# First quantum correction to the second virial coefficient and the de Boer parameter

## 1. Premises and conventions

The second virial coefficient $B(T)$ is defined per particle by

$$\beta P=\rho+B\rho^2+O(\rho^3),\tag{1}$$

where $P$ is the pressure, $\rho=N/V$ the number density and $\beta=1/k_BT$. The molar coefficient is $N_AB$. The thermal wavelength of a particle of mass $m$ is

$$\lambda=\frac{h}{\sqrt{2\pi mk_BT}}=\left(\frac{2\pi\hbar^2\beta}{m}\right)^{1/2}.\tag{2}$$

The premises are the following.

- **P1.** The gas consists of identical nonrelativistic particles of mass $m$, either bosons ($\eta=+1$) or fermions ($\eta=-1$). Each has $g$ internal states of equal energy, taken as zero.
- **P2.** Two particles interact through a central potential $u(r)$ that is independent of their internal states.
- **P3.** The potential is smooth for $r>0$ and bounded below: $u\ge-u_0$ with $u_0\ge0$. As $r\to0$ it behaves as $Cr^{-n}$ with $C>0$ and $n>2$. As $r\to\infty$ it is $O(r^{-s})$ with $s>3$. Its $k$-th derivative is $O(r^{-n-k})$ and $O(r^{-s-k})$ in these two limits.
- **P4.** Each virial coefficient is taken in the limit $V\to\infty$ at fixed temperature.
- **P5.** The expansion in $\hbar$ is a formal power series at fixed $m$, $\beta$ and $u$. It is integrated term by term and kept through order $\hbar^2$.

## 2. Reduction to the two-body problem

**Fugacity expansion.** Let $Z_N$ be the canonical partition function of $N$ particles and $z$ the fugacity. The grand partition function is $\Xi=1+zZ_1+z^2Z_2+\dots$ Expanding its logarithm gives

$$\beta PV=\ln\Xi=zZ_1+z^2\left(Z_2-\tfrac12Z_1^2\right)+O(z^3),$$

$$N=z\frac{\partial\ln\Xi}{\partial z}=zZ_1+2z^2\left(Z_2-\tfrac12Z_1^2\right)+O(z^3).$$

The difference is $\beta PV-N=-z^2(Z_2-\tfrac12Z_1^2)+O(z^3)$. To leading order $z=N/Z_1$. Inserting this and comparing with (1),

$$B=V\left(\frac12-\frac{Z_2}{Z_1^2}\right),\qquad Z_1=\frac{gV}{\lambda^3}.\tag{3}$$

**Symmetrisation.** Let $X$ be the operator that exchanges the two particles. The projector on the states allowed by P1 is $\tfrac12(1+\eta X)$. With $H_2$ the two-particle Hamiltonian and the trace taken over all product states,

$$Z_2=\tfrac12\,\mathrm{Tr}\,e^{-\beta H_2}+\tfrac{\eta}{2}\,\mathrm{Tr}\left(Xe^{-\beta H_2}\right).$$

By P2 the trace over internal states factors out. It gives $g^2$ in the first term. In the second it gives $g$, the number of internal product states that the exchange leaves unchanged.

**Centre of mass.** Introduce $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$ and $\mathbf r=\mathbf r_1-\mathbf r_2$. Then $H_2$ is the sum of two commuting parts: the kinetic energy of a free particle of mass $2m$, and

$$H=-\frac{\hbar^2}{2\mu}\nabla^2+u(r),\qquad \mu=\frac m2.\tag{4}$$

The exchange leaves $\mathbf R$ unchanged and sends $\mathbf r$ to $-\mathbf r$. The centre of mass has thermal wavelength $\lambda/\sqrt2$, so it contributes the factor $2^{3/2}V/\lambda^3$ to both traces.

The relative motion has thermal wavelength $\sqrt2\,\lambda$. Define the dimensionless kernel and its diagonal,

$$G(\mathbf r,\mathbf r')=2^{3/2}\lambda^3\,\langle\mathbf r|e^{-\beta H}|\mathbf r'\rangle,\qquad W(r)=G(\mathbf r,\mathbf r).\tag{5}$$

In terms of these,

$$Z_2=\frac{V}{2\lambda^6}\left[g^2\int W(r)\,d^3r+\eta g\int G(-\mathbf r,\mathbf r)\,d^3r\right].$$

Insert this in (3), write $V/2=\tfrac12\int d^3r$, and take the limit P4. The coefficient splits into a direct and an exchange part, $B=B_{\rm dir}+B_{\rm ex}$, with

$$B_{\rm dir}=\frac12\int\left[1-W(r)\right]d^3r,\qquad B_{\rm ex}=-\frac{\eta}{2g}\int G(-\mathbf r,\mathbf r)\,d^3r.\tag{6}$$

## 3. A bound on the exchange part

For $u=0$ the kernel is the Fourier transform of the Gaussian $e^{-\beta p^2/2\mu}$:

$$G_0(\mathbf r,\mathbf r')=\exp\left(-\frac{\mu|\mathbf r-\mathbf r'|^2}{2\hbar^2\beta}\right)=\exp\left(-\frac{\pi|\mathbf r-\mathbf r'|^2}{2\lambda^2}\right).$$

Let $K$ be the kinetic term of (4). Both $K$ and $u$ are bounded below, and the Trotter product formula gives

$$e^{-\beta H}=\lim_{M\to\infty}\left(e^{-\beta K/M}e^{-\beta u/M}\right)^M.$$

In the position representation each factor $e^{-\beta K/M}$ has a positive kernel. By P3 each factor $e^{-\beta u/M}$ lies between $0$ and $e^{\beta u_0/M}$. Replacing all $M$ potential factors by their upper limit cannot decrease the product, and the free kernels then combine into $G_0$. Hence

$$0\le G(\mathbf r,\mathbf r')\le e^{\beta u_0}\,G_0(\mathbf r,\mathbf r').$$

At $\mathbf r'=-\mathbf r$ the free kernel is $e^{-2\pi r^2/\lambda^2}$, and its integral over space is $\lambda^3/2^{3/2}$. Equation (6) then gives

$$|B_{\rm ex}|\le\frac{e^{\beta u_0}\lambda^3}{2^{5/2}g}.\tag{7}$$

Since $\lambda\propto\hbar$, the bound is of order $\hbar^3$. The terms of $B$ through order $\hbar^2$ therefore come from $B_{\rm dir}$, and they are the same for bosons and fermions and for every $g$.

## 4. Expansion of the diagonal kernel in powers of $\hbar$

**Plane waves.** Insert a complete set of momentum states in the diagonal element:

$$\langle\mathbf r|e^{-\beta H}|\mathbf r\rangle=\int\frac{d^3p}{(2\pi\hbar)^3}\,e^{-i\mathbf p\cdot\mathbf r/\hbar}\,\psi,\qquad\psi=e^{-\beta H}e^{i\mathbf p\cdot\mathbf r/\hbar}.$$

Differentiating the definition of $\psi$ with respect to $\beta$ gives the Bloch equation $\partial_\beta\psi=-H\psi$. Define a function $w(\mathbf r,\mathbf p,\beta)$ by taking out the plane wave and the classical Boltzmann factor:

$$\psi=e^{i\mathbf p\cdot\mathbf r/\hbar}\,e^{-\beta(p^2/2\mu+u)}\,w,\qquad w=1\ \text{ at }\beta=0.\tag{8}$$

The Gaussian momentum integral is

$$\int\frac{d^3p}{(2\pi\hbar)^3}\,e^{-\beta p^2/2\mu}=\frac{1}{2^{3/2}\lambda^3},$$

which cancels the prefactor in (5). Thus

$$W(r)=e^{-\beta u}\,\langle w\rangle_p,\tag{9}$$

where $\langle\cdots\rangle_p$ is the average with the normalised weight proportional to $e^{-\beta p^2/2\mu}$.

**Equation for $w$.** Moving the plane wave to the left through the Laplacian replaces $\nabla$ by $\nabla+i\mathbf p/\hbar$. On substituting (8) in the Bloch equation, the terms $p^2/2\mu+u$ cancel between the two sides. What remains is

$$\partial_\beta w=e^{\beta u}\left[\frac{i\hbar}{\mu}\,\mathbf p\cdot\nabla+\frac{\hbar^2}{2\mu}\nabla^2\right]\left(e^{-\beta u}w\right).$$

Carrying out the derivatives with the product rule,

$$\partial_\beta w=\frac{i\hbar}{\mu}\,\mathbf p\cdot\left(\nabla w-\beta w\nabla u\right)+\frac{\hbar^2}{2\mu}\left[\nabla^2w-2\beta\,\nabla u\cdot\nabla w-\beta w\nabla^2u+\beta^2w(\nabla u)^2\right].\tag{10}$$

The right side vanishes at $\hbar=0$, so the zeroth-order solution is $w=1$. Following P5, set

$$w=1+\hbar w_1+\hbar^2w_2+\dots,$$

with every $w_k$ zero at $\beta=0$.

**First order.** The terms of (10) linear in $\hbar$ give $\partial_\beta w_1=-(i\beta/\mu)\,\mathbf p\cdot\nabla u$. Integrating from $\beta=0$,

$$w_1=-\frac{i\beta^2}{2\mu}\,\mathbf p\cdot\nabla u.\tag{11}$$

**Second order.** The terms in $\hbar^2$ come from $w_1$ in the first part of (10) and from $w=1$ in the second:

$$\partial_\beta w_2=\frac{i}{\mu}\,\mathbf p\cdot\left(\nabla w_1-\beta w_1\nabla u\right)+\frac{1}{2\mu}\left[-\beta\nabla^2u+\beta^2(\nabla u)^2\right].$$

With (11) this becomes

$$\partial_\beta w_2=\frac{\beta^2}{2\mu^2}(\mathbf p\cdot\nabla)^2u-\frac{\beta^3}{2\mu^2}(\mathbf p\cdot\nabla u)^2-\frac{\beta}{2\mu}\nabla^2u+\frac{\beta^2}{2\mu}(\nabla u)^2.$$

Each term is a power of $\beta$, and integration gives

$$w_2=\frac{\beta^3}{6\mu^2}(\mathbf p\cdot\nabla)^2u-\frac{\beta^4}{8\mu^2}(\mathbf p\cdot\nabla u)^2-\frac{\beta^2}{4\mu}\nabla^2u+\frac{\beta^3}{6\mu}(\nabla u)^2.\tag{12}$$

**Odd orders.** Equation (10) and its initial condition are unchanged when $\hbar$ and $\mathbf p$ both change sign. Hence $w_k$ has parity $(-1)^k$ in $\mathbf p$. The weight in (9) is even, so all odd orders average to zero and $W$ is a series in $\hbar^2$.

**Momentum average.** The second moments of the weight are $\langle p_ip_j\rangle_p=(\mu/\beta)\,\delta_{ij}$. It follows that

$$\left\langle(\mathbf p\cdot\nabla)^2u\right\rangle_p=\frac\mu\beta\,\nabla^2u,\qquad\left\langle(\mathbf p\cdot\nabla u)^2\right\rangle_p=\frac\mu\beta\,(\nabla u)^2.$$

Collecting like terms in (12),

$$\langle w_2\rangle_p=\left(\frac16-\frac14\right)\frac{\beta^2}{\mu}\nabla^2u+\left(\frac16-\frac18\right)\frac{\beta^3}{\mu}(\nabla u)^2=-\frac{\beta^2}{12\mu}\nabla^2u+\frac{\beta^3}{24\mu}(\nabla u)^2.$$

With $\mu=m/2$, equation (9) becomes the Wigner–Kirkwood expansion for the pair:

$$W(r)=e^{-\beta u}\left[1-\frac{\hbar^2\beta^2}{6m}\nabla^2u+\frac{\hbar^2\beta^3}{12m}(\nabla u)^2+O(\hbar^4)\right].\tag{13}$$

## 5. The correction to $B$

For a central potential $(\nabla u)^2=u'^2$ and $\nabla^2u=r^{-2}(r^2u')'$, where a prime denotes $d/dr$. Insert (13) in (6) with $d^3r=4\pi r^2dr$. The result is $B_{\rm dir}=B_{\rm cl}+\Delta B+O(\hbar^4)$, with the classical coefficient

$$B_{\rm cl}=2\pi\int_0^\infty\left(1-e^{-\beta u}\right)r^2\,dr\tag{14}$$

and the correction

$$\Delta B=\frac{\pi\hbar^2\beta^2}{3m}\int_0^\infty e^{-\beta u}\left[(r^2u')'-\frac\beta2\,r^2u'^2\right]dr.\tag{15}$$

These integrals converge by P3. At small $r$ the factor $e^{-\beta u}$ falls faster than any power of $r$. At large $r$ the integrand of (14) is $O(r^{2-s})$ and that of (15) is $O(r^{-s})$, with $s>3$.

**Integration by parts.** The first term of (15) is

$$\int_0^\infty e^{-\beta u}(r^2u')'\,dr=\Big[r^2u'e^{-\beta u}\Big]_0^\infty+\beta\int_0^\infty u'^2e^{-\beta u}r^2\,dr.\tag{16}$$

The boundary term vanishes at the origin because of the exponential, and at infinity because it is $O(r^{1-s})$. The two terms of (15) are then multiples of one integral, with coefficients $\beta$ and $-\beta/2$. Their sum gives

$$\boxed{\;\Delta B=\frac{\pi\hbar^2\beta^3}{6m}\int_0^\infty u'(r)^2\,e^{-\beta u(r)}\,r^2\,dr\;}\tag{17}$$

Under P1–P5, therefore, $B=B_{\rm cl}+\Delta B$ through order $\hbar^2$. Here $m$ is the mass of one particle, and $B$ is per particle.

**Sign.** The integrand of (17) is continuous and non-negative. By P3 the potential is not constant, so $u'\ne0$ on some interval. Hence $\Delta B>0$ at every finite temperature, for every potential that satisfies P3. The force enters squared, so attractive and repulsive regions both contribute positively. By (1), the correction raises the pressure at given $\rho$ and $T$ by $k_BT\,\Delta B\,\rho^2$ at second order in the density.

**Mass.** The mass does not appear in (14). For a fixed potential and temperature, $\Delta B$ is proportional to $1/m$.

**Effective potential.** A change $\delta u$ in the potential changes (14), to first order, by $2\pi\beta\int_0^\infty\delta u\,e^{-\beta u}r^2dr$. For $\delta u=(\hbar^2\beta/12m)\nabla^2u$, equation (16) turns this change into (17). Through order $\hbar^2$, $B$ is thus given by the classical formula (14) evaluated with

$$u_{\rm eff}=u+\frac{\hbar^2\beta}{12m}\nabla^2u.\tag{18}$$

## 6. Reduced form and the de Boer parameter

Consider a family of potentials with a common shape $f$, an energy scale $\varepsilon$ and a length scale $\sigma$:

$$u(r)=\varepsilon f(x),\qquad x=\frac r\sigma,\qquad T^*=\frac{k_BT}{\varepsilon}.$$

Define the de Boer parameter

$$\Lambda^*=\frac{h}{\sigma\sqrt{m\varepsilon}}.\tag{19}$$

The convention uses $h$, not $\hbar$, and the mass of one particle. Relative motion with kinetic energy $p^2/2\mu=\varepsilon$ has momentum $p=\sqrt{m\varepsilon}$. So $\Lambda^*$ is the de Broglie wavelength of that motion in units of $\sigma$.

From (19), $\hbar^2/(m\varepsilon\sigma^2)=\Lambda^{*2}/4\pi^2$. Equations (4) and (2) become

$$\beta H=\frac{1}{T^*}\left[-\frac{\Lambda^{*2}}{4\pi^2}\nabla_x^2+f(x)\right],\qquad\frac\lambda\sigma=\frac{\Lambda^*}{\sqrt{2\pi T^*}}.\tag{20}$$

A position matrix element in $\mathbf r$ equals $\sigma^{-3}$ times the corresponding element in $\mathbf x$. By (5) and (20), $W$ is then a function of $x$, $T^*$ and $\Lambda^*$ for a given shape $f$. By (6), $B_{\rm dir}/\sigma^3$ is a function of $T^*$ and $\Lambda^*$, and the series in $\hbar^2$ is a series in $\Lambda^{*2}$.

To find its coefficients, put $u'=(\varepsilon/\sigma)f'(x)$, $r^2dr=\sigma^3x^2dx$ and $\beta=1/(\varepsilon T^*)$ in (17). The factor in front of the dimensionless integral is

$$\frac{\pi\hbar^2}{6m\varepsilon^3T^{*3}}\,\varepsilon^2\sigma=\frac{\pi\sigma^3}{6T^{*3}}\,\frac{\Lambda^{*2}}{4\pi^2}=\frac{\sigma^3\Lambda^{*2}}{24\pi T^{*3}}.$$

Through order $\Lambda^{*2}$ the result is

$$\boxed{\;\frac{B}{\sigma^3}=B_0^*(T^*)+\Lambda^{*2}B_1^*(T^*)\;}\tag{21}$$

with

$$B_0^*=2\pi\int_0^\infty\left(1-e^{-f/T^*}\right)x^2dx,\qquad B_1^*=\frac{1}{24\pi T^{*3}}\int_0^\infty f'^2\,e^{-f/T^*}x^2dx.\tag{22}$$

At $\Lambda^*=0$, all gases of the family have the same $B/\sigma^3$ at the same $T^*$. This is the law of corresponding states for $B$. At order $\Lambda^{*2}$ the gases differ, and since $B_1^*>0$, the one with the larger de Boer parameter has the larger $B/\sigma^3$.

## 7. The Lennard-Jones shape

Take

$$f(x)=4\left(x^{-12}-x^{-6}\right),\qquad f'(x)=-24\left(2x^{-13}-x^{-7}\right).$$

The minimum is $f=-1$ at $x=2^{1/6}$. The potential satisfies P3 with $n=12$, $s=6$ and $u_0=\varepsilon$.

**A basic integral.** Let $a=4/T^*$ and, for $l>1$, define

$$J_l=\int_0^\infty x^{-l}\,e^{-f/T^*}dx.$$

The substitution $y=ax^{-12}$ turns the exponent into $-y+\sqrt{ay}$, so that

$$J_l=\frac{a^{(1-l)/12}}{12}\int_0^\infty y^{(l-1)/12-1}\,e^{-y}\,e^{\sqrt{ay}}\,dy.$$

Expand $e^{\sqrt{ay}}$ in its power series. All terms are positive, so the monotone convergence theorem allows integration term by term. Each term gives a gamma function:

$$J_l=\frac{a^{(1-l)/12}}{12}\sum_{j=0}^\infty\frac{a^{j/2}}{j!}\,\Gamma\!\left(\frac{6j+l-1}{12}\right).\tag{23}$$

**Classical term.** Integrate the first integral of (22) by parts. The boundary term $\tfrac13x^3(1-e^{-f/T^*})$ vanishes at both ends, which leaves

$$B_0^*=-\frac{2\pi}{3T^*}\int_0^\infty f'\,e^{-f/T^*}x^3dx=4\pi a\,(2J_{10}-J_4).$$

Shift the summation index of $J_4$ by one, so that both series run over the powers $a^{(2j+1)/4}$. Then use $\Gamma(q+1)=q\,\Gamma(q)$ with $q=(2j-1)/4$. The coefficient of $a^{(2j+1)/4}\,\Gamma(q)/j!$ is $\tfrac\pi3(2q-j)=-\tfrac\pi6$. Therefore

$$B_0^*=-\frac\pi6\sum_{j=0}^\infty\frac{1}{j!}\,\Gamma\!\left(\frac{2j-1}{4}\right)a^{(2j+1)/4}.\tag{24}$$

**Quantum term.** Here $f'^2x^2=24^2\,(4x^{-24}-4x^{-18}+x^{-12})$ and $T^{*-3}=(a/4)^3$. The second integral of (22) gives

$$B_1^*=\frac{3a^3}{8\pi}\left(4J_{24}-4J_{18}+J_{12}\right).$$

Shift the index of $J_{18}$ by one and that of $J_{12}$ by two. With $q=(6j-1)/12$ now, the three series combine into

$$B_1^*=\frac{1}{32\pi}\sum_{j=0}^\infty\frac{a^{(6j+13)/12}}{j!}\Big[4\,\Gamma(q+2)-4j\,\Gamma(q+1)+j(j-1)\,\Gamma(q)\Big].$$

By the recurrence of the gamma function, the bracket is $\Gamma(q)$ times

$$4q(q+1)-4jq+j(j-1)=j-\frac{11}{36}.$$

Therefore

$$B_1^*=\frac{1}{32\pi}\sum_{j=0}^\infty\frac{1}{j!}\left(j-\frac{11}{36}\right)\Gamma\!\left(\frac{6j-1}{12}\right)a^{(6j+13)/12}.\tag{25}$$

For $j\ge1$ both $j-\tfrac{11}{36}$ and the gamma function are positive, and for $j=0$ both are negative. Every term of (25) is thus a positive multiple of a positive power of $a$. It follows that $B_1^*$ decreases monotonically as $T^*$ rises.

As $T^*\to\infty$, the terms with $j=0$ dominate (24) and (25), and

$$\frac{\Delta B}{B_{\rm cl}}\simeq\frac{11\,\Gamma(11/12)}{64\pi^2\,\Gamma(3/4)}\;\Lambda^{*2}\left(\frac{4}{T^*}\right)^{5/6}.$$

The relative correction tends to zero in this limit at any fixed $\Lambda^*$.

## 8. Numerical illustration: a model of N₂ at 100 K

Represent the N₂ molecule by a structureless particle ($g=1$) of mass 28 amu. Let the pair potential have the Lennard-Jones form, with the assumed parameters $\varepsilon/k_B$ = 95 K and $\sigma$ = 0.37 nm. The values below are those of this model.

At $T$ = 100 K, equations (2) and (19) and the series (24) and (25), summed through $j=50$, give:

| Quantity | Value |
|---|---|
| Reduced temperature $T^*$ | 1.05 |
| de Boer parameter $\Lambda^*$ | 0.229 |
| $\Lambda^{*2}$ | 0.0526 |
| Thermal wavelength $\lambda$ | 0.0330 nm |
| $B_0^*$ | −4.859 |
| $B_1^*$ | 0.771 |
| $N_A\sigma^3$ | 30.50 cm³/mol |

The classical term is $N_AB_{\rm cl}=N_A\sigma^3B_0^*$ = -148.2 cm³/mol.

The first quantum correction is $N_A\Delta B=N_A\sigma^3\Lambda^{*2}B_1^*$ = 1.24 cm³/mol. It has the opposite sign to the classical term and reduces the magnitude of $B$ by 0.83 %.

The bound (7), with $u_0=\varepsilon$, limits $N_A|B_{\rm ex}|$ to at most 0.0099 cm³/mol. This is less than one hundredth of $N_A\Delta B$, for either statistics.

Does this ordering of the three terms hold at other temperatures? The figure shows $N_A|B_{\rm cl}|$, $N_A\Delta B$ and the bound on $N_A|B_{\rm ex}|$ against $T$, with $m$ = 28 amu, $\varepsilon/k_B$ = 95 K and $\sigma$ = 0.37 nm held fixed. The correction falls monotonically and stays far above the exchange bound throughout, and it is small compared with the classical term except near the sharp dip, where $B_{\rm cl}$ changes sign from negative to positive.

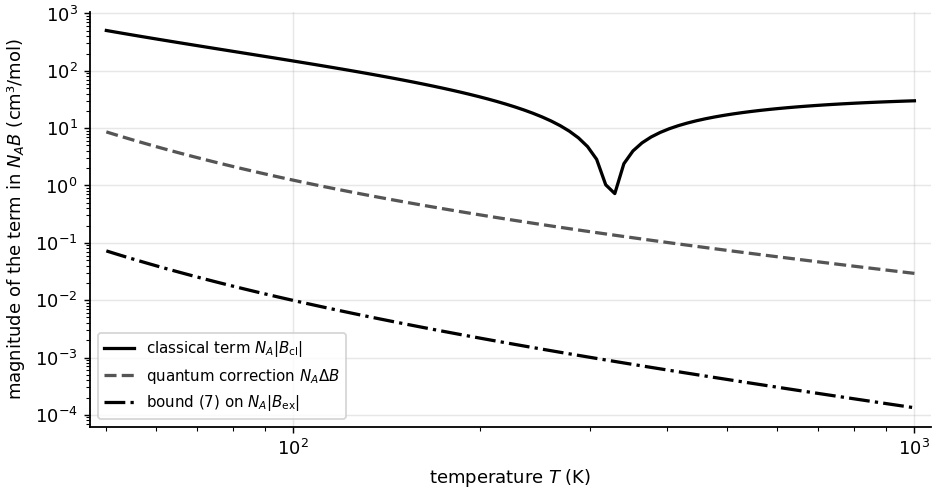

Through order $\hbar^2$, the molar second virial coefficient of the model at 100 K is

$N_AB=N_A\sigma^3\left(B_0^*+\Lambda^{*2}B_1^*\right)$ = -147.0 cm³/mol.